## Problem

Ar$^+$ ions (mass $M=$ 39.95 amu) cross the sheath of a capacitive oxide etcher under a bias pulse of $V=$ 2000 V. Find the least pulse width that lets an ion from the sheath edge gain the full energy $eV$.

**Model.** The sheath is collisionless and contains no electrons. During the pulse its field has the steady Child-law profile of width $s$; outside the pulse the field is zero. Ions start at rest, those at the edge $x=0$ in the limit of vanishing entry speed. The electrode is at $x=s$. The edge flux is $n_su_B$ with $u_B=\sqrt{eT_e/M}$, where $T_e$ is the electron temperature in volts, and $\eta=V/T_e$. Assumed values are $T_e=$ 3 V and edge density $n_s=$ 3 × 10¹⁰ cm$^{-3}$. The ion plasma frequency at the edge is $\omega_{pi}=\sqrt{e^2n_s/(\varepsilon_0M)}$.

## Wrong attempt (the answer is false)

1. Child's law with the edge flux reads
$$en_su_B=\frac{4}{9}\,\varepsilon_0\sqrt{\frac{2e}{M}}\,\frac{V^{3/2}}{s^2},\qquad s=\frac{\sqrt2}{3}\,\frac{u_B}{\omega_{pi}}(2\eta)^{3/4}.$$
2. The final speed is $v_0=\sqrt{(2e/M)\,V}=u_B(2\eta)^{1/2}$.
3. The transit time is $t_w=s/v_0$.
4. Hence
$$t_w=\frac{\sqrt2}{3\,\omega_{pi}}(2\eta)^{1/4},$$
which gives 78.7 ns. **Wrong.**

## Symptom

The ion starts at rest and reaches $v_0$ at the electrode. Its speed is below $v_0$ at every earlier point, so its transit must take longer than $s/v_0$. The attempt returns this lower bound as the answer.

## Faulty line

Line 3 uses the final speed for the whole path. The lines before it are correct.

## Mended derivation

The Child-law potential is $\phi=-V(x/s)^{4/3}$. Energy conservation gives
$$v(x)=v_0\left(\frac{x}{s}\right)^{2/3}.$$
The transit time is therefore
$$\tau=\int_0^s\frac{dx}{v(x)}=\frac{s^{2/3}}{v_0}\int_0^s x^{-2/3}\,dx=\frac{3s}{v_0}.$$
With the above expressions for $s$ and $v_0$,
$$\boxed{\tau=\frac{\sqrt2}{\omega_{pi}}\,(2\eta)^{1/4}},\qquad \eta=\frac{V}{T_e}.$$

**Check by Gauss's law.** In the steady sheath the ion charge per area is $J\tau$, with $J=\frac{4}{9}\varepsilon_0v_0V/s^2$. This equals $\frac{4}{3}\varepsilon_0V/s$, which is $\varepsilon_0$ times the field strength at the electrode, as required for zero field at the edge.

**Pulse width.** An edge ion that enters as the pulse begins follows $x=s(t/\tau)^3$. If the pulse ends at $t_p<\tau$, the ion keeps the energy
$$\mathcal E=eV\left(\frac{t_p}{\tau}\right)^4.$$
Edge ions that enter later gain less. An ion starting inside the sheath at $x_0>0$ gains at most $eV[1-(x_0/s)^{4/3}]$. So for $t_p<\tau$ no ion has energy $eV$, and the spectrum has no peak there. The least width is $t_p=\tau$. For $t_p>\tau$, the edge ions that enter during the first $t_p-\tau$ of the pulse gain $eV$.

## Size of the error

| Quantity | Wrong | Correct |
|---|---|---|
| Least pulse width (ns) | 78.7 | 236 |
| Energy of the first edge ion at that width (eV) | 24.7 | 2000 |

In this model the sheath is 7.73 mm wide. The wrong width is too short by a factor of 3, or 157 ns. A pulse of that width moves the first edge ion through a fraction 0.0370 of the sheath width and gives it a fraction 0.0123 of the intended energy.

The energy of the first edge ion is plotted against the pulse width $t_p$ for Ar$^+$ at $V=$ 2000 V, $T_e=$ 3 V and $n_s=$ 3 × 10¹⁰ cm$^{-3}$. It is still close to zero at the wrong width, then climbs steeply and reaches $eV$ only at $t_p=\tau$, beyond which it stays constant.

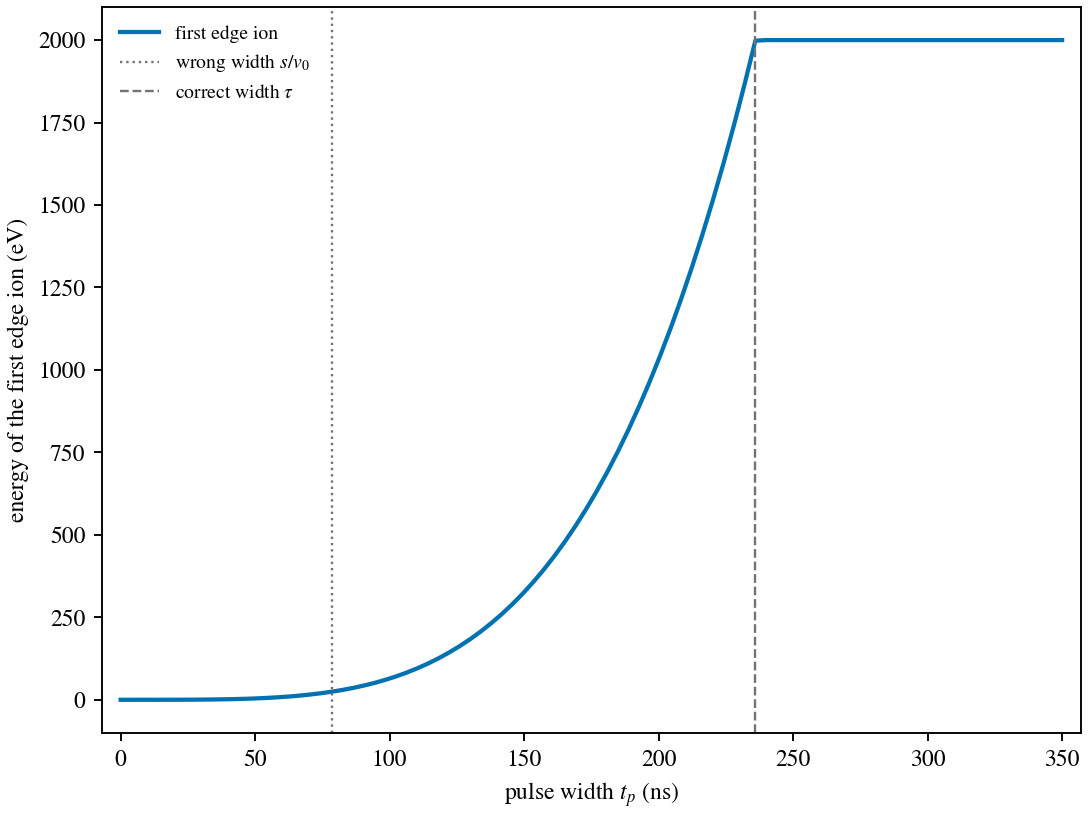

